Appendix: The sensor-gap bound when the flux ceiling rises with temperature

Model and conventions

A long, narrow silicon die carries a row of laser drivers. The coordinate x runs along the row. The temperature is taken as uniform across the width and through the thickness t of the die, the side edges are insulated, and the state is steady. Let θ(x) be the temperature rise above the coolant, k the thermal conductivity, h the heat lost to the coolant per unit area and per kelvin, and q(x) the dissipated power per unit area. With k, t and h constant, the heat balance is

 k t θ″ = h θ − q.  (1)

The origin is placed at an interior peak, so θ(0) = θp and θ′(0) = 0. A sensor sits at x > 0; a sensor on the other side follows by reflection. Between peak and sensor, 0 ≤ θ ≤ θp. The sensor reads low by

 D = θp − θ(x).

Define L = √(k t/h) and u = x/L. If the flux obeys q ≤ qm with a fixed number qm, two bounds hold:

 D ≤ (qm/h − θp)(cosh u − 1),  (2)
 D ≤ qm x²/(2 k t).  (3)

The assumption examined here is that the ceiling qm is the same at every temperature. Circuits whose leakage grows with temperature violate it: the hotter the spot, the more power it may dissipate.

Where the assumption enters

Let f = qm − q be the unused part of the ceiling, and let w = qm/h − θ. Equation (1) becomes

 k t w″ = h w − f, with w(0) = qm/h − θp and w′(0) = 0.

Its solution, by variation of constants, is

 w(x) = w(0) cosh(x/L) − (L/(k t)) ∫₀ˣ sinh((x − s)/L) f(s) ds.  (4)

The factor sinh((x − s)/L) is non-negative for s ≤ x. If f ≥ 0, the integral is non-negative and w(x) ≤ w(0) cosh(x/L). Since D = w(x) − w(0), this is bound (2). The ceiling thus enters through the sign of f. If the flux exceeds qm all the way from peak to sensor, f is negative there and inequality (2) is reversed.

Bound (3) has its own short proof. With θ ≥ 0 and q ≤ qm, equation (1) gives θ″ ≥ −qm/(k t). Two integrations from the peak, where θ′ = 0, give (3).

The bound with a rising ceiling

Replace the fixed ceiling by a linear one,

 q(x) ≤ qm + g θ(x), with 0 ≤ g < h.  (5)

Here qm is the ceiling at coolant temperature and g is its slope. The unused part is now f = qm + g θ − q, which is again non-negative, and (1) reads

 k t θ″ = (h − g) θ − qm + f.

This is the earlier problem with h replaced by h − g. With Lg = √(k t/(h − g)), the same argument yields

 D ≤ (qm/(h − g) − θp)(cosh(x/Lg) − 1).  (6)

Equality holds when the flux sits at its ceiling everywhere between peak and sensor. The first bracket cannot be negative: if θp exceeded qm/(h − g), θ″ would be positive around the origin, which would then be a minimum.

The first correction

Keep θp and x fixed and follow the profile that gives equality. Write it as θ = θ₀ + g θ₁ + …, where

 θ₀(s) = qm/h − (qm/h − θp) cosh(s/L).

The terms of first order in g obey

 k t θ₁″ = h θ₁ − θ₀, with θ₁(0) = θ₁′(0) = 0.

Solving as in (4) gives the first correction to the greatest possible error, ΔD = −g θ₁(x):

 ΔD = (g L/(k t)) ∫₀ˣ sinh((x − s)/L) θ₀(s) ds.

The integrand is non-negative when θ₀ ≥ 0, so feedback raises the bound. Two integrals are needed:

 ∫₀ˣ sinh((x − s)/L) ds = L (cosh u − 1),
 ∫₀ˣ sinh((x − s)/L) cosh(s/L) ds = (x/2) sinh u.

With L²/(k t) = 1/h, the result is

 ΔD = (g/h) [ (qm/h)(cosh u − 1) − (qm/h − θp)(u/2) sinh u ].  (7)

For x much smaller than L, the leading terms are

 ΔD → g θp x²/(2 k t),
 right side of (2) → (qm − h θp) x²/(2 k t).

Their ratio is

 ΔD/D → g θp/(qm − h θp).  (8)

The ceiling itself rises at the peak by the smaller fraction g θp/qm. The correction to the bound is therefore larger than the change in the ceiling by the factor qm/(qm − h θp). The cause lies in (1): the curvature at the peak is set by the difference between generation and loss. Extra generation is compared with that difference, not with the whole flux. As θp approaches qm/h, the difference closes and the relative correction grows without limit.

Size on the laser-driver die

The conductivity of silicon is taken as k = 130 W/(m K), a compiled value listed by the Ioffe Institute. The die is 0.1 mm thick and the sensors stand 0.8 mm apart along the row. A peak between two sensors is at most half this pitch from the nearer one, so x = 0.40 mm is the worst distance. The peak rise is θp = 40 K.

Three parameters are assumed for the model: a loss coefficient h = 20000 W/(m² K), a ceiling at coolant temperature qm = 100 W/cm², and a feedback slope g = 2000 W/(m² K). The numerical results below belong to this model die.

The decay length is L = 0.806 mm, which gives u = 0.496. The fixed-ceiling bound (2) allows an error of 1.26 K. The first correction (7) adds 0.500 K, or 39.8 percent of that bound. The full result (6) is 1.76 K. Its difference from (2) is 0.499 K, so the first correction reproduces the full change to within one percent.

At the peak, the ceiling has risen by 8.0 percent. The factor qm/(qm − h θp) is 5.0, and (8) gives a relative correction of 40 percent in the short-distance limit.

Other peak rises on the same die show the trend:

θp (K) | bound (2) (K) | correction (7) (K) | correction / bound (%)
30 | 2.51 | 0.372 | 14.8
40 | 1.26 | 0.500 | 39.8
45 | 0.628 | 0.564 | 89.8

Bound (2) shrinks as the peak gets hotter, while the correction grows. A fixed ceiling thus understates the possible error by the largest fraction at the hottest of these peaks.

Replacing the fixed ceiling of (2) by the rising ceiling of (6) gives the two bounds plotted against the peak rise θp, with x = 0.40 mm, k = 130 W/(m K), t = 0.1 mm, h = 20000 W/(m² K), qm = 100 W/cm² and g = 2000 W/(m² K) held fixed. Both bounds fall as the peak gets hotter, but the gap between them widens. At θp = qm/h = 50 K bound (2) vanishes, while (6) still allows an error of 0.63 K.

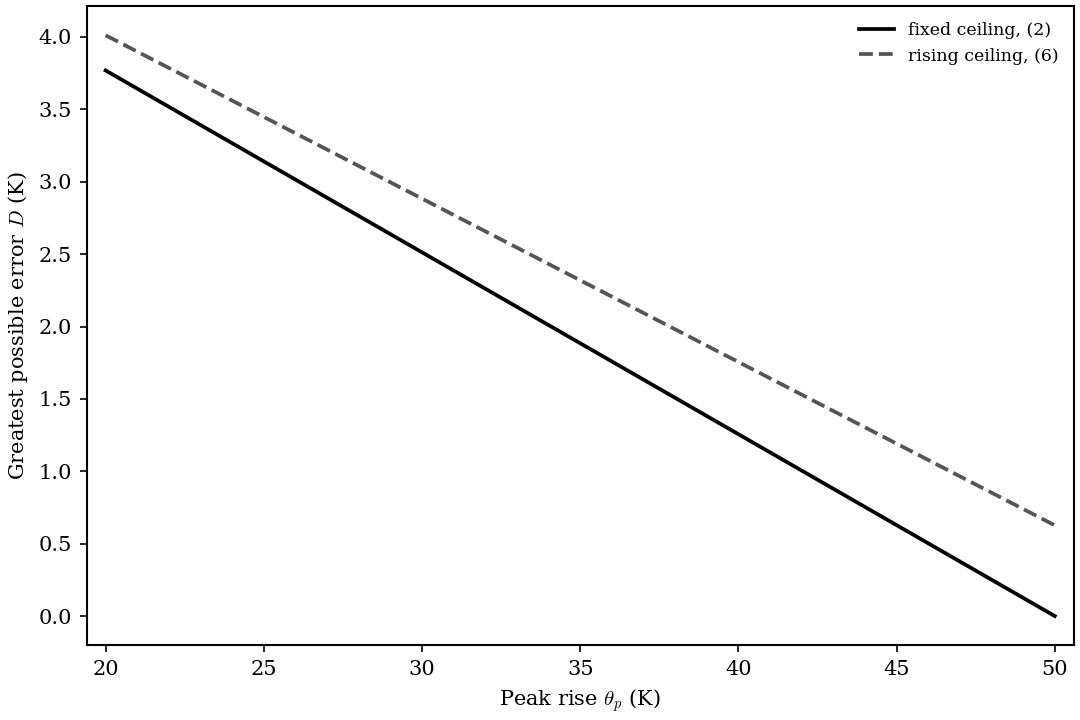

A power map that reaches the corrected bound

The correction is a real error and not slack in the proof. Let the die be long enough to be treated as infinite. Let the drivers run at their ceiling for |x| < a and be off elsewhere. Inside this stretch,

 θ = qm/(h − g) − (qm/(h − g) − θp) cosh(x/Lg).

Outside it, θ decays as exp(−|x|/L). Continuity of θ and θ′ at x = a requires

 cosh(a/Lg) + (L/Lg) sinh(a/Lg) = [qm/(h − g)] / [qm/(h − g) − θp].  (9)

For θp = 40 K, the solution is a = 1.10 mm. The sensor lies inside the active stretch, so equality holds in (6). The sensor reads low by 1.76 K, although (2) would have promised at most 1.26 K.

What survives, and how to allow for feedback

Bound (3) survives unchanged. With the rising ceiling, (1) gives

 k t θ″ ≥ (h − g) θ − qm ≥ −qm

as long as θ ≥ 0 and g ≤ h. The feedback power is at most as large as the loss h θ that the proof of (3) discards. On the model die, (3) allows 6.15 K, which covers the corrected error. In the limit g → h, the right side of (6) becomes exactly qm x²/(2 k t), so (3) is also the end point of the corrected bound.

Bound (2) can be repaired without a new decay length. Since θ ≤ θp between peak and sensor, the flux there is at most qm + g θp. Using this number as a fixed ceiling gives

 D ≤ ((qm + g θp)/h − θp)(cosh u − 1).  (10)

For the model die this is 1.76 K, slightly above the 1.76 K of (6). The ceiling entered in (2) must therefore be the one at the peak temperature, not the one at coolant temperature.

In operation the sensor reading θs is known and the peak is not. Putting θp = θs + D into (6) and solving for D gives

 θp − θs ≤ (qm/(h − g) − θs)(1 − 1/cosh(x/Lg)).  (11)

For a reading of 38 K, the allowance to add is 1.78 K. With g set to zero it would be 1.34 K. The right side of (11) grows with x, so the value at half the pitch covers every peak between the two sensors.

The corrected results rest on (1), a linear ceiling with 0 ≤ g < h, and temperatures between those of the coolant and the peak along the path to the sensor. Under these premises, (6) replaces (2), (7) is its first correction in g, and (3) stands as written.